# Front resistance of a planar contact and the transfer length

## Geometry, conventions and result

A silicide contact of length $d$ and width $W$ lies on a doped semiconductor layer of sheet resistance $R_s$. Current enters the layer under the contact at the front edge $x=0$, flows along $+x$, and crosses the interface into the silicide between $x=0$ and $x=d$. The specific contact resistivity $\rho_c$ is the interface voltage divided by the interface current density. Four premises define the model.

1. The potential $V(x)$ of the layer depends on $x$ alone, and $R_s$ has one constant value under the contact.
2. The interface is ohmic, with current density $J(x)=V(x)/\rho_c$ from layer to silicide and a constant $\rho_c$.
3. The silicide is an equipotential, taken as the zero of potential.
4. The layer ends at an insulating wall at $x=d$, so that no layer current passes this point.

Let $I(x)$ be the current in the layer, positive along $+x$, and let $I_0=I(0)$ be the current fed in. The front resistance is the potential of the layer at the front edge divided by this current, $R_c=V(0)/I_0$. The result to be derived is

$$R_c=\frac{\sqrt{R_s\rho_c}}{W}\coth\frac{d}{L_T},\qquad L_T=\sqrt{\frac{\rho_c}{R_s}} .$$

The length $L_T$ is the transfer length. The ratio $u=d/L_T$ measures the contact in units of it.

## First derivation: the potential along the layer

**Local laws.** A slice of the layer of length $dx$ has the resistance $R_s\,dx/W$, so Ohm's law gives

$$\frac{dV}{dx}=-\frac{R_s}{W}\,I(x).$$

The same slice loses the current $J\,W\,dx$ to the silicide. Charge conservation in the steady state then gives

$$\frac{dI}{dx}=-\frac{W}{\rho_c}\,V(x).$$

**One equation for the potential.** Differentiating the first law and inserting the second yields

$$\frac{d^2V}{dx^2}=\frac{R_s}{\rho_c}\,V=\frac{V}{L_T^2}.$$

Its general solution, written with the distance from the far end, is

$$V(x)=A\cosh\frac{d-x}{L_T}+B\sinh\frac{d-x}{L_T}.$$

Ohm's law turns this into the current

$$I(x)=-\frac{W}{R_s}\frac{dV}{dx}=\frac{W}{R_sL_T}\left[A\sinh\frac{d-x}{L_T}+B\cosh\frac{d-x}{L_T}\right].$$

**Boundary conditions.** At the insulating wall $I(d)=0$, which requires $B=0$. At the front edge $I(0)=I_0$, which requires

$$A=\frac{I_0R_sL_T}{W\sinh u}.$$

The two profiles are therefore

$$I(x)=I_0\,\frac{\sinh[(d-x)/L_T]}{\sinh u},\qquad V(x)=\frac{I_0R_sL_T}{W}\,\frac{\cosh[(d-x)/L_T]}{\sinh u}.$$

**Front resistance.** Setting $x=0$ in $V(x)$ and dividing by $I_0$ gives

$$R_c=\frac{R_sL_T}{W}\coth u .$$

Since $R_sL_T=\sqrt{R_s\rho_c}$, this is the stated result.

## Second derivation: least dissipated power

This route finds the resistance from the dissipated power, without a differential equation for the potential.

**The principle.** Cut the contact into slices. Each slice contributes one resistor along the layer and one across the interface, and the silicide is a common node. Thomson's principle applies to such a network of constant positive resistances with prescribed feed currents: among all current distributions that conserve charge at every node, the actual one dissipates the least power. The slices are then made arbitrarily thin.

The layer part of a slice dissipates $I^2R_s\,dx/W$. The interface part carries the current $-I'(x)\,dx$ through the resistance $\rho_c/(W\,dx)$ and dissipates $\rho_c I'^2\,dx/W$. The total power is

$$P[I]=\frac{1}{W}\int_0^d\left(R_sI^2+\rho_cI'^2\right)dx .$$

The admissible currents satisfy $I(0)=I_0$ and $I(d)=0$. Energy conservation equates the power at the actual distribution with the power fed in, $I_0V(0)=I_0^2R_c$. Hence $R_c=\min P/I_0^2$.

**Scaled form.** With $s=x/d$ and $I=I_0f(s)$,

$$R_c=\frac{\rho_c}{Wd}\,\min_f\Phi[f],\qquad \Phi[f]=\int_0^1\left(f'^2+u^2f^2\right)ds,$$

where $f(0)=1$, $f(1)=0$ and $u^2=R_sd^2/\rho_c$.

**Expansion.** The straight line $1-s$ meets both end conditions. The remainder vanishes at both ends and is expanded in sines:

$$f(s)=1-s+\sum_{n=1}^{\infty}b_n\sin n\pi s .$$

The integrals needed, each over $0\le s\le1$, are

$$\int(1-s)^2ds=\frac13,\quad \int(1-s)\sin n\pi s\,ds=\frac1{n\pi},\quad \int\sin^2n\pi s\,ds=\int\cos^2n\pi s\,ds=\frac12 .$$

Different sines are orthogonal, and so are different cosines. The cross term between the slope $-1$ of the line and $\cos n\pi s$ integrates to zero. Therefore

$$\Phi=1+\frac{u^2}{3}+\sum_{n=1}^{\infty}\left[\frac{n^2\pi^2+u^2}{2}\,b_n^2+\frac{2u^2}{n\pi}\,b_n\right].$$

**Minimum.** Every coefficient stands in its own parabola, which opens upwards. Its minimum lies at

$$b_n=-\frac{2u^2}{n\pi\,(n^2\pi^2+u^2)},$$

and lowers $\Phi$ by $2u^4/[n^2\pi^2(n^2\pi^2+u^2)]$. The partial fractions

$$\frac{u^2}{n^2\pi^2(n^2\pi^2+u^2)}=\frac{1}{n^2\pi^2}-\frac{1}{n^2\pi^2+u^2}$$

and the sum $\sum_{n\ge1}1/(n^2\pi^2)=1/6$ remove the term $u^2/3$. What remains is

$$\min\Phi=1+2u^2\sum_{n=1}^{\infty}\frac{1}{n^2\pi^2+u^2}.$$

**Summation.** Euler's product for the hyperbolic sine is

$$\sinh u=u\prod_{n=1}^{\infty}\left(1+\frac{u^2}{n^2\pi^2}\right).$$

The derivative of its logarithm is

$$\coth u=\frac1u+\sum_{n=1}^{\infty}\frac{2u}{n^2\pi^2+u^2}.$$

Multiplication by $u$ shows that $\min\Phi=u\coth u$, and so

$$R_c=\frac{\rho_c}{Wd}\,u\coth u=\frac{\rho_c}{WL_T}\coth u=\frac{\sqrt{R_s\rho_c}}{W}\coth\frac{d}{L_T}.$$

## What each route assumes

Both routes use the four premises, but at different places.

| Premise | First route | Second route |
|---|---|---|
| Potential depends on $x$ alone, constant $R_s$ | Ohm's law for a slice | layer power $R_sI^2/W$ per length |
| Ohmic interface, constant $\rho_c$ | linear equation with constant coefficients | interface power quadratic in $I'$ |
| Equipotential silicide | one reference potential for all $x$ | one common node, no power in the silicide |
| Insulating wall at $x=d$ | sets $B=0$ | restricts the admissible currents |

The first route assumes in addition that Ohm's law and charge conservation hold locally in differential form. It delivers the profiles of current and potential along with the resistance.

The second route assumes charge conservation, Thomson's principle and energy conservation. Ohm's law enters through the power of each resistor and through the principle itself. The potential enters at the front edge alone, in the power balance.

An ohmic interface is essential to both routes as written. For a general interface law $J(V)$, the local laws give $V''=R_sJ(V)$. This equation is linear when $J$ is proportional to $V$, and the hyperbolic solution rests on that case. The quadratic power and its separate parabolas rest on it too.

The wall condition can also follow from symmetry. Let a contact of length $d$ be fed with equal currents from both edges. No layer current then crosses the middle, so each half is a contact of length $d/2$ with a wall at its end. The two halves act in parallel and give

$$R_{\text{two}}=\frac{R_sL_T}{2W}\coth\frac{d}{2L_T}.$$

The identity $\coth u=\tfrac12[\coth(u/2)+\tanh(u/2)]$ shows that this is smaller than the resistance of the same contact fed from one edge, by $(R_sL_T/2W)\tanh(u/2)$.

## Limits, bounds and current crowding

**Short contact.** For $u\to0$, the expansion $u\coth u=1+u^2/3+\dots$ gives

$$R_c=\frac{\rho_c}{Wd}+\frac{R_sd}{3W}+\dots\qquad(d\ll L_T).$$

The leading term is the interface resistance of the full area. The factor $1/3$ is the integral of $(1-s)^2$: it belongs to a layer current that falls linearly from the front edge to the wall.

**Long contact.** For $u\to\infty$, $\coth u\to1$ and

$$R_c\to\frac{R_sL_T}{W}=\frac{\rho_c}{WL_T}\qquad(d\gg L_T).$$

The contact then has the interface resistance of an area $WL_T$. In this limit $I(x)=I_0e^{-x/L_T}$, so that a fraction $1-1/e$ of the current, or 63.2 %, has entered the silicide within the first transfer length.

**Bounds.** Any admissible current inserted into $P$ gives an upper bound on $R_c$. The straight line $f=1-s$ gives the right-hand side of

$$\frac{\rho_c}{Wd}<R_c<\frac{\rho_c}{Wd}+\frac{R_sd}{3W}.$$

The left-hand side follows because every term of the series for $\min\Phi$ is positive. The right-hand inequality is strict for $u>0$, since the $b_n$ at the minimum differ from zero.

**Crowding.** The interface current density is proportional to $V(x)$. Its ratio between the front edge and the wall is

$$\frac{J(0)}{J(d)}=\cosh u .$$

**Share of the interface.** At the minimum, a small change of the current distribution leaves $P$ unchanged to first order. The derivative of $R_c$ with respect to $\rho_c$ therefore comes from the explicit factor $\rho_c$ in $P$, and $\rho_c\,\partial R_c/\partial\rho_c$ is the interface power divided by $I_0^2$. The interface thus takes the fraction

$$\eta=\frac{\partial\ln R_c}{\partial\ln\rho_c}=\frac12+\frac{u}{\sinh2u}$$

of the dissipated power. It falls from 1 for a short contact to $1/2$ for a long one. The layer takes the fraction $1-\eta=\partial\ln R_c/\partial\ln R_s$.

## A model silicide contact on an n⁺ source/drain

Consider a model of a NiSi contact on n⁺ silicon with $d=$ 30 nm and $W=$ 100 nm. The assumed parameters are $\rho_c=$ 2 × 10⁻⁹ Ω cm² and $R_s=$ 500 Ω per square. The results below are those of the model.

The transfer length is $L_T=$ 20 nm, which gives $u=$ 1.50. The front resistance is

$$R_c=\frac{R_sL_T}{W}\coth u=110.5\ \Omega .$$

The long-contact value is 100 Ω, and the interface resistance of the full area is 66.7 Ω. The linear trial current gives the upper bound 116.7 Ω. One sine with its best coefficient lowers this bound to 111.0 Ω.

The current density at the front edge is 2.35 times that at the wall. The interface dissipates 65.0 % of the power. To first order, a reduction of $\rho_c$ by a small percentage therefore reduces $R_c$ by 0.650 times that percentage.

The following values use the same $\rho_c$, $R_s$ and $W$.

| $d$ (nm) | $d/L_T$ | $R_c$ (Ω) | $\rho_c/(Wd)$ (Ω) | $J(0)/J(d)$ |
|---|---|---|---|---|
| 10 | 0.500 | 216 | 200 | 1.13 |
| 30 | 1.50 | 110 | 66.7 | 2.35 |
| 60 | 3 | 100 | 33.3 | 10.1 |
| 120 | 6 | 100 | 16.7 | 202 |

**Length for a given excess.** Let $R_c$ exceed its long-contact value by a fraction $p$. Then $\coth(d/L_T)=1+p$, and

$$d_p=L_T\,\operatorname{artanh}\frac{1}{1+p}.$$

For $p=$ 0.05 the model contact needs $d_p=$ 37.1 nm. A longer contact lowers $R_c$ by less than the fraction $p$ of the long-contact value.

The front resistance levels off at its long-contact value, whereas the upper bound from the linear trial current passes through a minimum and rises again. The curves show $R_c$ and its two bounds against the contact length $d$, with $\rho_c=$ 2 × 10⁻⁹ Ω cm², $R_s=$ 500 Ω per square and $W=$ 100 nm held fixed. The vertical line marks $d_p$ for $p=$ 0.05.

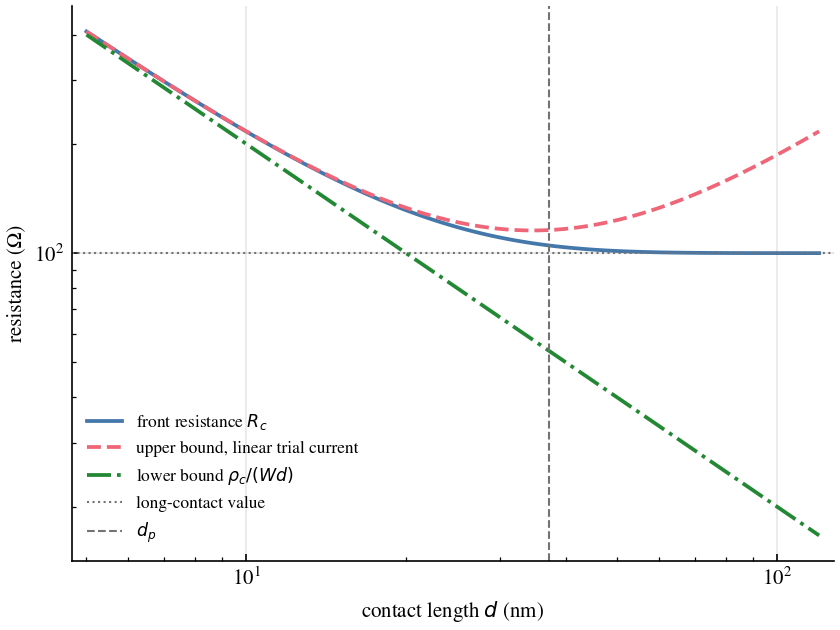

**Contact resistivity from a resistance.** Suppose that a contact with the same $d$, $W$ and $R_s$ has a front resistance of 140 Ω, and that its $\rho_c$ is unknown. Dividing the result by $R_sd/W$ gives

$$\frac{R_cW}{R_sd}=\frac{\coth u}{u}.$$

The right-hand side falls steadily from infinity to zero as $u$ grows, so there is one solution. Here it is $u=$ 1.26, and

$$\rho_c=\frac{R_sd^2}{u^2}=2.84 × 10⁻⁹\ \Omega\,\text{cm}^2 .$$

The product of resistance and area is 4.20 × 10⁻⁹ Ω cm². It exceeds $\rho_c$ by the factor $u\coth u=$ 1.48, because the current does not use the area uniformly and part of the voltage drops along the layer.